Stress-dependent acceptor solubility: a two-level model

I want the solubility change of boron in a compressively strained silicon film at 1000 °C. My model has one kind of substitutional site, one valence level and one conduction level.

Premises
- The film has in-plane stress σ in both directions and a traction-free surface. Tension is positive.
- Boron and silicon are exchanged with an unstressed reservoir, at a fixed number of lattice sites in the film.
- Every boron atom is ionised, B⁻. Its relaxation volume v is isotropic and independent of stress.
- The band levels Ev and Ec and their state densities Nv and Nc do not move with stress.
- Boron is dilute and the carriers are nondegenerate, so all three populations follow Boltzmann statistics.

Step 1: stress work
The relaxation tensor is (v/3)δᵢⱼ and the stress tensor is diag(σ, σ, 0). At fixed stress, the formation energy changes by −Σσᵢⱼvᵢⱼ = −w, with

w = 2σv/3.

The factor 2 counts the two stressed directions.

Step 2: populations
Let N be the site density, E_F the Fermi level and g the unstressed formation free energy of B⁻ at E_F = 0. Then

A = N exp[(E_F − g + w)/kT]   (boron)
p = Nv exp[(Ev − E_F)/kT]   (holes)
n = Nc exp[(E_F − Ec)/kT]   (electrons)

E_F cancels in two products:

np = nᵢ²
Ap = N Nv exp[(Ev − g + w)/kT] ≡ κnᵢ²

Stress leaves nᵢ alone and multiplies κ by r:

κ = κ₀r, r = exp(w/kT) = exp[2σv/(3kT)].

So κ is the boron concentration in units of nᵢ that the reservoir would set if p were held at nᵢ.

Step 3: closed solution
Neutrality demands p − n = A. I multiply by p and insert both products:

p² − nᵢ² = κnᵢ²
p = nᵢ√(1 + κ)
A = nᵢκ/√(1 + κ)

The solubility ratio between the stressed and unstressed film is therefore

S = A(σ)/A(0) = r √[(1 + κ₀)/(1 + κ₀r)].

Step 4: the two limits
Intrinsic, κ₀ → 0: S → r = exp[2σv/(3kT)].
Strongly extrinsic, κ₀ → ∞: S → √r = exp[σv/(3kT)].

I can take the second limit by raising Ec. This lowers nᵢ but leaves Ap unchanged, so p tends to √(Ap). The hole gas stays nondegenerate if √(Ap) ≪ Nv.

What is halved is the exponent. In the extrinsic limit each added boron atom brings one hole, so A and p grow by the same factor. Their product must grow by r, which leaves √r for each.

The Fermi level shows the same thing in energies:

ΔE_F = −(kT/2) ln[(1 + κ₀r)/(1 + κ₀)], and kT ln S = w + ΔE_F.

In the extrinsic limit ΔE_F → −w/2, which cancels half of the stress work.

Step 5: numbers
I take a (001) film with an in-plane strain of −1 %. Zero normal stress fixes the normal strain at −2C₁₂/C₁₁ times the in-plane strain, so

σ = (C₁₁ + C₁₂ − 2C₁₂²/C₁₁) × strain.

The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018, temperature not stated) are assumed to apply at 1000 °C. They give σ = −1.80 GPa. For boron I use an assumed v = −15 Å³. The results below are therefore the model's.

Both σ and v are negative, so w is positive: w = 112 meV. Compression raises the solubility of this contracting acceptor. The limits are r = 2.79 and √r = 1.67.

For three assumed values of κ₀:

κ₀ | A(0)/nᵢ | S | ln S / ln r
0.01 | 0.00995 | 2.76 | 0.991
1 | 0.707 | 2.03 | 0.689
100 | 9.95 | 1.67 | 0.503

The last column is the fraction of the full exponent that survives. It falls from near 1 towards 1/2. In the last row the Fermi level moves by −55.9 meV, against a stress work of 112 meV.

Step 5 is continued here to all doping levels between the two limits: the plot shows S against κ₀ at 1000 °C, with σ = −1.80 GPa and v = −15 Å³ held fixed. The ratio falls smoothly from r to √r, and most of the fall lies within a factor of ten on either side of κ₀ = 1.

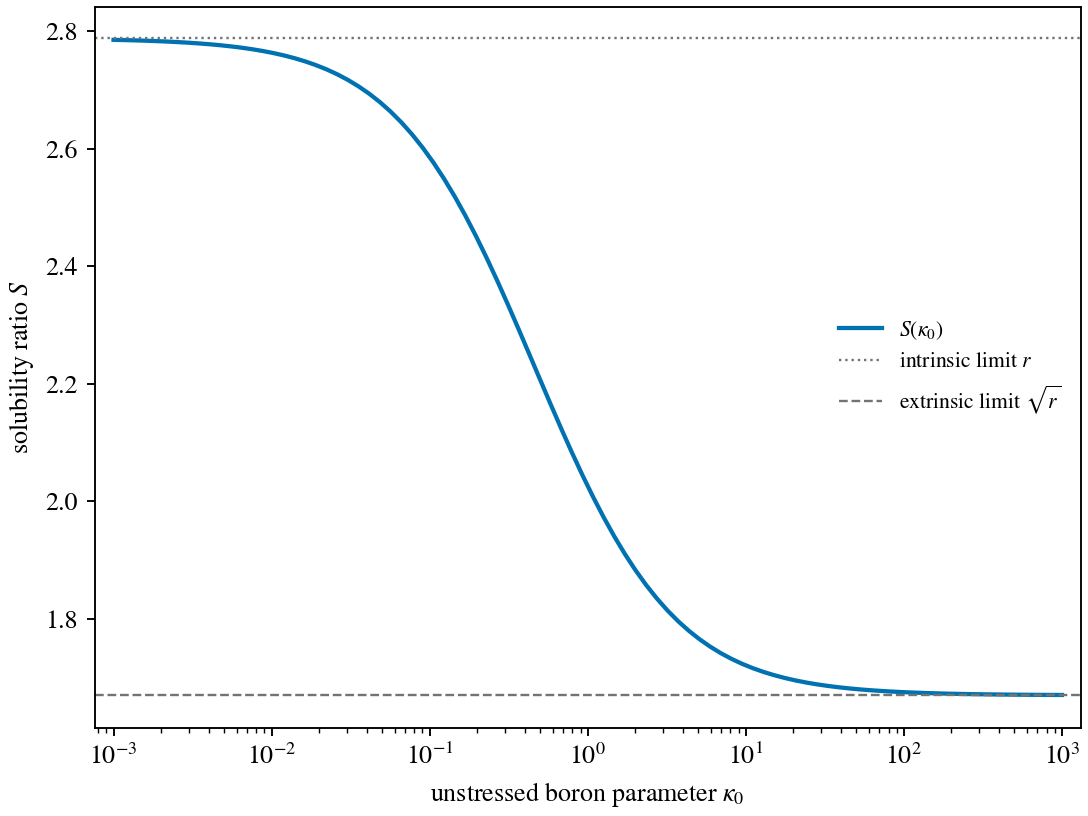

Step 6: comparison with the general statement
For small changes of stress the model gives

d ln A/d ln κ = (2 + κ)/[2(1 + κ)],

which runs from 1 to 1/2 and connects the two limiting laws.

The single levels cost no generality under the premises. For a valence band with state density D(E),

p = exp(−E_F/kT) ∫D(E) exp(E/kT) dE.

The integral merely replaces Nv exp(Ev/kT), and the conduction band works the same way. If stress leaves both bands fixed, steps 2 to 4 stand unchanged.

For a fully ionised single donor, n takes the place of p: the product Dₙn is free of E_F, where Dₙ is the donor concentration, and neutrality reads n − p = Dₙ. The same algebra returns the same S. The general result is thus

intrinsic: exp[2σv/(3kT)]
strongly extrinsic: exp[σv/(3kT)]

with the sign of σv deciding between a gain and a loss.